# The iron-boron crossover injection level

A boron-doped model wafer at 350 K has equilibrium hole density $p_0=$ 3 × 10¹⁶ cm⁻³. Its iron is either interstitial (I) or paired with boron (P).

Premises:

- Carriers are nondegenerate, and $\Delta n=\Delta p$.
- Pairing changes during dissociation but is fixed during each lifetime measurement, and $p_0$ stays unchanged.
- The centres recombine independently and obey Shockley-Read-Hall statistics.

All parameters below are assumed. Effective levels include degeneracy factors.

| State | Level | $c_n$ (cm³/s) | $c_p$ (cm³/s) |
|---|---|---|---|
| I | $E_v+$ 0.38 eV | 8 × 10⁻⁷ | 10⁻⁹ |
| P | $E_c-$ 0.26 eV | 6 × 10⁻⁷ | 3 × 10⁻⁸ |

The gap is 1.1 eV; the effective densities of states are $N_c=$ 3 × 10¹⁹ cm⁻³ and $N_v=$ 3 × 10¹⁹ cm⁻³.

For state $j$ with density $N_j$,

$$\frac1{\tau_j}=\frac{N_j(n_0+p_0+\Delta n)}{D_j},\qquad D_j=A_j+B_j\Delta n,$$

$$A_j=\frac{n_0+n_{1j}}{c_{pj}}+\frac{p_0+p_{1j}}{c_{nj}},\qquad B_j=\frac1{c_{nj}}+\frac1{c_{pj}}.$$

Here $n_{1j}=N_ce^{-(E_c-E_j)/k_BT}$, $p_{1j}=N_ve^{-(E_j-E_v)/k_BT}$ and $n_0=n_{1j}p_{1j}/p_0$.

## Wrong attempt

**This attempt is wrong.** It equates $D_P$ and $D_I$, but first argues:

> "$n_{1P}/p_0=$ 0.180, so $n_{1P}$ can be dropped."

This replaces $A_P$ by

$$A_P^{\text{wrong}}=\frac{n_0}{c_{pP}}+\frac{p_0+p_{1P}}{c_{nP}}$$

and gives a crossover at 1.28 × 10¹³ cm⁻³.

**Predict:** what should $\tau_P/\tau_I$ be there, for equal densities of the two centres?

## Symptom

It should be 1. The full expressions give $\tau_P/\tau_I=D_P/D_I=$ 4.58. The curves do not cross there.

**Predict:** which line failed?

## Faulty line

The quoted line compares bare densities. In $A_P$, however, $n_{1P}$ is divided by $c_{pP}$ and $p_0$ by $c_{nP}$. The relevant ratio is

$$\frac{n_{1P}/c_{pP}}{p_0/c_{nP}}=\frac{n_{1P}c_{nP}}{p_0c_{pP}},$$

which equals 3.61. The dropped term is larger than the retained $p_0$ term.

## Mended derivation

Let $N$ be the total iron density, $x$ its paired fraction and $1/\tau_b$ the unchanged background rate at a given $\Delta n$. Then

$$\frac1\tau=\frac1{\tau_b}+N(n_0+p_0+\Delta n)\left[\frac{x}{D_P}+\frac{1-x}{D_I}\right].$$

**Predict:** what survives when you subtract the rates for fractions $x_1$ and $x_2$?

$$\frac1{\tau_1}-\frac1{\tau_2}=N(n_0+p_0+\Delta n)(x_1-x_2)\left[\frac1{D_P}-\frac1{D_I}\right].$$

The background cancels. For $N>0$ and $x_1\ne x_2$, equality requires $D_P=D_I$, so for $B_I\ne B_P$

$$\boxed{\Delta n_\times=\frac{A_P-A_I}{B_I-B_P}}$$

A crossover under injection exists when this is positive. It depends on doping, temperature, band parameters, levels and capture constants, but not on $N$, $\tau_b$ or the two paired fractions.

Here $\Delta n_\times=$ 1.99 × 10¹⁴ cm⁻³. Below it $D_P>D_I$, so dissociation shortens the lifetime; above it, dissociation lengthens the lifetime.

## Size of the error

**Predict:** how far does the slip shift the crossover?

Subtracting the two results leaves the lost term:

$$\Delta n_\times-\Delta n_{\text{wrong}}=\frac{n_{1P}}{c_{pP}(B_I-B_P)}.$$

For this model wafer at 350 K the shift is 1.87 × 10¹⁴ cm⁻³. The wrong answer is too low by a factor of 15.6, an error of 93.6 % of the correct value.

The plot below shows $D_P/D_I$, which is $\tau_P/\tau_I$ for equal densities of the two centres, against $\Delta n$ at 350 K and $p_0=$ 3 × 10¹⁶ cm⁻³, once with the full $A_P$ and once with $A_P^{\text{wrong}}$. Each curve falls through 1 at its own crossover. Between the two crossovers the wrong curve is already below 1 while the full one is still above it, so there the slip even reverses the predicted effect of dissociation on the lifetime.

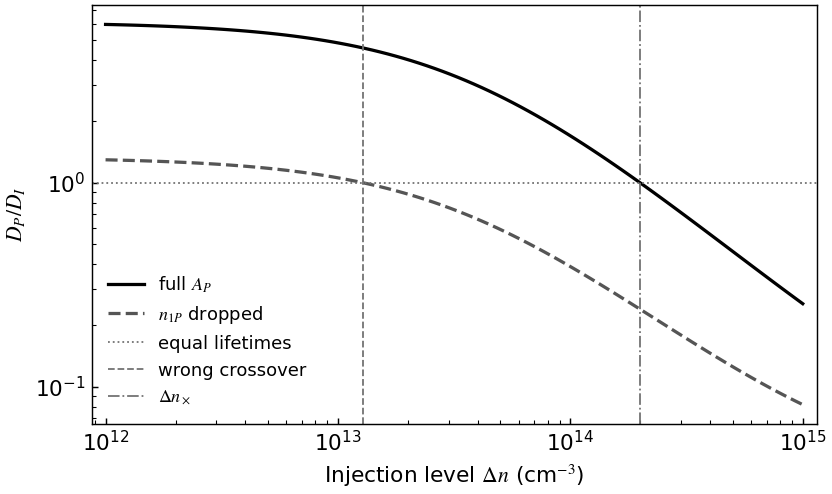

